# Production with first-order loss: the law of the carrier number

## Statement

Let $n(t)$ be the number of photogenerated minority electrons in a small p-type Si photoconductor. Its premises are:

- Electrons appear one at a time, as a Poisson stream of constant rate $F$.
- Each electron present disappears with probability $k\,dt$ in $dt$, independently of the others and of its age.
- There is no other source or loss, and $n(0)=n_0$ is known.

With $p=e^{-kt}$ and $\mu=(F/k)(1-p)$, the generating function $G(s,t)=\sum_{n\ge 0}s^nP_n(t)$ is

$$G(s,t)=\left[1+(s-1)p\right]^{n_0}\,e^{\mu(s-1)} .$$

The first factor belongs to a binomial variable (the survivors of the initial electrons), the second to an independent Poisson variable (the later electrons still present). Hence

$$\langle n\rangle=n_0p+\mu,\qquad \operatorname{Var}n=n_0p(1-p)+\mu=\langle n\rangle-n_0p^2 .$$

As $t\to\infty$ the law becomes Poisson with mean $F/k$. In this stationary state the autocovariance at delay $\tau\ge 0$ is

$$C(\tau)=\langle n(t+\tau)\,n(t)\rangle-\langle n\rangle^2=\frac{F}{k}\,e^{-k\tau}.$$

**Smallest case.** One initial electron, $n_0=1$, is the smallest start in which both factors appear. Write $\pi_n=e^{-\mu}\mu^n/n!$ for $n\ge0$ and $\pi_{-1}=\pi_{-2}=0$. Then

$$P_n(t)=(1-p)\,\pi_n+p\,\pi_{n-1}=e^{-\mu}\frac{\mu^n}{n!}\left(1-p+\frac{np}{\mu}\right),$$

where the last form holds for $t>0$ and $F>0$.

## Numbers for one initial electron

The model device is at 300 K and absorbs a mean optical power of 7.5 × 10⁻¹³ W at a photon energy of 1.55 eV. This energy exceeds the Si band gap of 1.12 eV (compiled value, Wing 2021) but is less than twice the gap. Each absorbed photon is taken to create one electron–hole pair, so that

$$F=\frac{P_\text{abs}}{E_\text{ph}},$$

which is 3.02 × 10⁶ s$^{-1}$. The assumed carrier lifetime is $1/k=$ 1000 ns. The stationary mean $F/k$ is then 3.02.

At $t=$ 500 ns the survival probability is $p=$ 0.607, and $\mu=$ 1.19. The table compares three sets of probabilities:

- the closed form for $n_0=1$;
- a direct solution of the master equation by matrix exponential, with the states $n=0$ to 29 retained;
- a Poisson law with the same mean, $p+\mu$.

| $n$ | Closed form | Matrix exponential | Poisson, same mean |
|---|---|---|---|
| 0 | 0.1199 | 0.1199 | 0.1662 |
| 1 | 0.3273 | 0.3273 | 0.2982 |
| 2 | 0.3043 | 0.3043 | 0.2676 |
| 3 | 0.1640 | 0.1640 | 0.1601 |
| 4 | 0.06165 | 0.06165 | 0.07185 |

The mean is 1.79 and the variance 1.43; their difference is $p^2$. The empty state is less likely than under the Poisson law of equal mean, because $1-p<e^{-p}$ for $p>0$.

How quickly does the carrier number lose the memory of its sharply known start and acquire the equal mean and variance of a Poisson law? The figure shows both quantities against time for $n_0=1$, with $F=$ 3.02 × 10⁶ s$^{-1}$ and $1/k=$ 1000 ns held fixed. The variance starts from zero, below the mean, and the gap $p^2$ closes well before both curves level off at $F/k$.

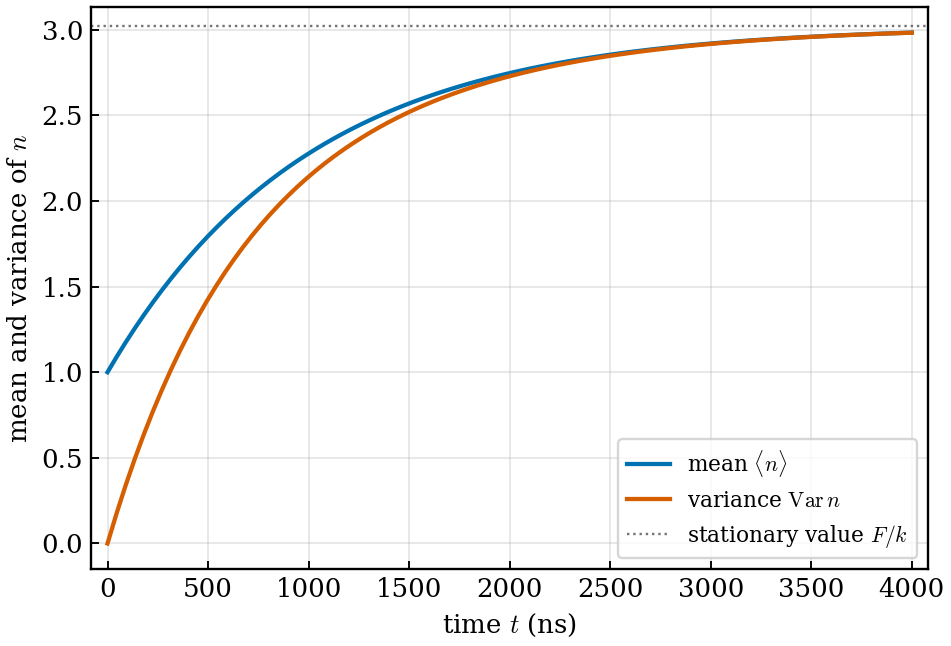

In the stationary state, the autocovariance at a delay of 500 ns is 1.83. These numbers belong to the model with its assumed lifetime.

## Proof for one initial electron

The probabilities obey the master equation

$$\frac{dP_n}{dt}=(LP)_n=FP_{n-1}+k(n+1)P_{n+1}-(F+kn)P_n,\qquad P_{-1}=0 .$$

The definitions of $p$ and $\mu$ give $\dot p=-kp$ and $\dot\mu=Fp=F-k\mu$. Differentiating the Poisson weights therefore gives

$$\dot\pi_n=(F-k\mu)(\pi_{n-1}-\pi_n).$$

The identity $n\pi_n=\mu\pi_{n-1}$ turns $(L\pi)_n$ into the same expression, so $L\pi=\dot\pi$.

Now let $\sigma_n=\pi_{n-1}$, the Poisson law shifted by one surviving electron. The same identity gives

$$(n+1)\pi_n=\mu\pi_{n-1}+\pi_n,\qquad n\pi_{n-1}=\mu\pi_{n-2}+\pi_{n-1},$$

and hence

$$(L\sigma)_n=(F-k\mu)(\pi_{n-2}-\pi_{n-1})+k(\pi_n-\pi_{n-1})=\dot\sigma_n+k(\pi_n-\sigma_n).$$

For $P=(1-p)\pi+p\sigma$ this yields

$$LP=(1-p)\dot\pi+p\dot\sigma+kp(\pi-\sigma)=\dot P .$$

At $t=0$, $p=1$ and $\mu=0$, so $P_n=\pi_{n-1}$ equals 1 for $n=1$ and 0 otherwise. The closed form thus satisfies both the master equation and the initial condition.

## Proof for any initial number

Multiply the master equation by $s^n$ and sum over $n$ for $|s|<1$. Since $0\le P_n\le1$, the magnitude of $dP_n/dt$ is bounded by a linear function of $n$, and the series may be differentiated term by term. The result is

$$\frac{\partial G}{\partial t}=(s-1)\left(FG-k\frac{\partial G}{\partial s}\right),\qquad G(s,0)=s^{n_0}.$$

Set $u=s-1$ and $G=e^{Fu/k}H(u,t)$. The production term cancels:

$$\frac{\partial H}{\partial t}=-ku\,\frac{\partial H}{\partial u}.$$

$H$ is constant along curves with $du/dt=ku$. The curve that reaches $u$ at time $t$ started at $up$, so $H(u,t)=H(up,0)$. The corresponding starting value of $s$ is $(1-p)+ps$, which lies inside the unit disk. With $H(u,0)=(1+u)^{n_0}e^{-Fu/k}$,

$$G=e^{Fu/k}(1+up)^{n_0}e^{-Fup/k}=(1+up)^{n_0}e^{\mu u}.$$

This is the stated result, and its derivation shows that the probability solution is unique. The derivatives at $s=1$ give

$$\langle n\rangle=G'(1),\qquad \operatorname{Var}n=G''(1)+G'(1)-G'(1)^2,$$

from which the stated mean and variance follow.

For the autocovariance, start from a known number $n(t)$ and apply the mean formula over the delay $\tau$:

$$\langle n(t+\tau)\mid n(t)\rangle=n(t)e^{-k\tau}+\frac{F}{k}\left(1-e^{-k\tau}\right).$$

Multiply by $n(t)$, average over the stationary law and subtract $(F/k)^2$. What remains is $e^{-k\tau}\operatorname{Var}n$, and the stationary variance is $F/k$.

## Comparison of the two

For $n_0=1$ the general formula reads

$$G=(1-p+ps)\,e^{\mu(s-1)} .$$

Its coefficient of $s^n$ is $(1-p)\pi_n+p\pi_{n-1}$, the closed form of the smallest case. For larger $n_0$, the factor $1-p+ps$ occurs once per initial electron while the Poisson factor is unchanged. Expanding the product gives

$$P_n=\sum_{j=0}^{\min(n,n_0)}\binom{n_0}{j}p^j(1-p)^{n_0-j}\,e^{-\mu}\frac{\mu^{n-j}}{(n-j)!}.$$

The one-electron case therefore contains both building blocks of the general law: one survival factor and one Poisson factor.